**Question.** A nickel-iron film for an inductor on a glass package substrate was deposited in a magnetic field along $x$. The film is 1 µm thick and the glass 0.5 mm. Deposition changed the curvature by 0.05 m⁻¹ along $x$ and 0.03 m⁻¹ along $y$, without twist. What are the two film stresses, how do they scale, and when is the film too thick for the thin-film formula?

**Answer.** For a thin film,

$$s_x=\frac{E_sh_s^2(k_x+\nu k_y)}{6h_f(1-\nu^2)},$$

and $s_y$ follows by interchanging $x$ and $y$. Here $s_x,s_y$ are the principal stresses the film has while the glass is held flat and unstrained. Tension is positive, and so is curvature that makes the film side concave. I take uniform layers, linear isotropic elasticity, small slopes and equal Poisson ratios $\nu$ in both layers.

**Dimensional analysis**

Eight quantities ($s_x,E_s,E_f,h_s,h_f,k_x,k_y,\nu$) with two independent dimensions, stress and length, leave six groups. With $t=h_f/h_s$, $e=E_f/E_s$ and $r=k_y/k_x$, linearity in curvature and the equal Poisson ratios give

$$\frac{s_x}{E_s}=\frac{h_sk_x}{6t}\,N(r,\nu)\,G(t,e),\qquad N=\frac{1+\nu r}{1-\nu^2}.$$

Scaling both curvatures together scales both stresses equally, so their common magnitude has no crossover in this model.

**Finding $G$**

Let $z$ run from the glass midplane towards the film, and let $q=k_xN$. The stress along $x$ is $E_s(u-zq)$ in the glass and $s_x+E_f(u-zq)$ in the film, where $u$ is the midplane strain combination $(\varepsilon_x+\nu\varepsilon_y)/(1-\nu^2)$. In units $h_s=E_s=1$, zero force and zero moment require

$$(1+et)u-eQq=-s_xt,\qquad \left(\tfrac1{12}+eJ\right)q-eQu=s_xQ,$$

with $Q=\frac{t(1+t)}2$ and $J=\frac t4+\frac{t^2}2+\frac{t^3}3$. Eliminating $u$ gives

$$G=\frac{1+Pe+e^2t^4}{1+t},\qquad P=4t+6t^2+4t^3.$$

As $t\to0$, $G\to1$, which is the thin-film formula.

**Regimes**

Expanding $N$ and $G$ to the first correction:

| Factor, parameter | Small | Large | Crossover |
|---|---|---|---|
| $N$, $r$ | $\frac{1}{1-\nu^2}(1+\nu r)$ | $\frac{\nu r}{1-\nu^2}\left(1+\frac1{\nu r}\right)$ | $\lvert r\rvert=1/\nu$ |
| $N$, $\nu$ | $1+r\nu$ | $\frac{4+2r}3-\frac{16+20r}9\delta$, $\delta=\frac12-\nu$ | $\nu=\lvert r\rvert$, where $\nu^2$ matches $\lvert r\rvert\nu$ |
| $G$, $t$ | $1+(4e-1)t$ | $e^2t^3\left[1+\left(\frac4e-1\right)\frac1t\right]$ | $t=e^{-2/3}$, where the leading terms meet |
| $G$, $e$ | $\frac{1+Pe}{1+t}$ | $\frac{e^2t^4}{1+t}\left(1+\frac{P}{et^4}\right)$ | $e=1/P$ and $e=P/t^4$, with a linear regime between |

For $t\to\infty$, $s_x\to E_f^2h_f^2q/(6E_sh_s)$: the stress at fixed curvature now rises as $h_f^2$ instead of falling as $1/h_f$.

**Your numbers**

For a model with assumed $E_s=$ 70 GPa, $\nu=$ 0.2 and $E_f=$ 200 GPa:

- The thin-film formula gives $s_x=$ 170 MPa and $s_y=$ 122 MPa. Including $G$ gives 174 and 124 MPa.
- The first thickness correction is 2.1 %. It reaches 5 % at $h_f=$ 2.40 µm, which is the thickness limit if you accept that error.
- The leading terms in $t$ meet at $h_f=$ 248 µm.
- Your $r=$ 0.60 lies below $1/\nu=$ 5.0, so $k_x$ contributes more to $s_x$ than $k_y$ does.
- At the same $k_x$, $s_y$ would vanish at $k_y=-\nu k_x=$ −0.010 m⁻¹. Zero stress along $y$ therefore still leaves curvature along $y$.

The film thickness $h_f$ is varied in the plot of $s_x$, with the curvatures fixed at $k_x=$ 0.05 m⁻¹ and $k_y=$ 0.03 m⁻¹, the glass at $h_s=$ 0.5 mm, and $E_s=$ 70 GPa, $E_f=$ 200 GPa and $\nu=$ 0.2. The two curves nearly coincide up to the marked 2.40 µm, where the first thickness correction reaches 5 %, and separate clearly in thicker films. The thin-film formula keeps falling, while the full result passes through a minimum and then rises.

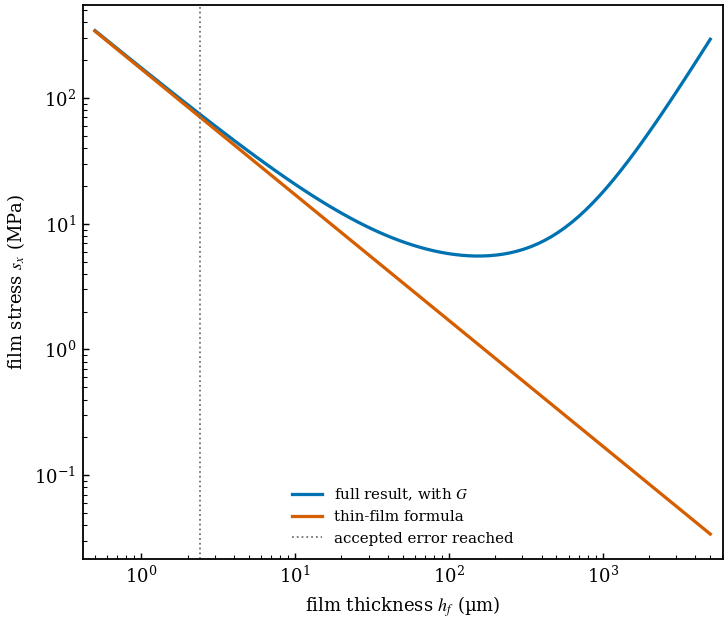

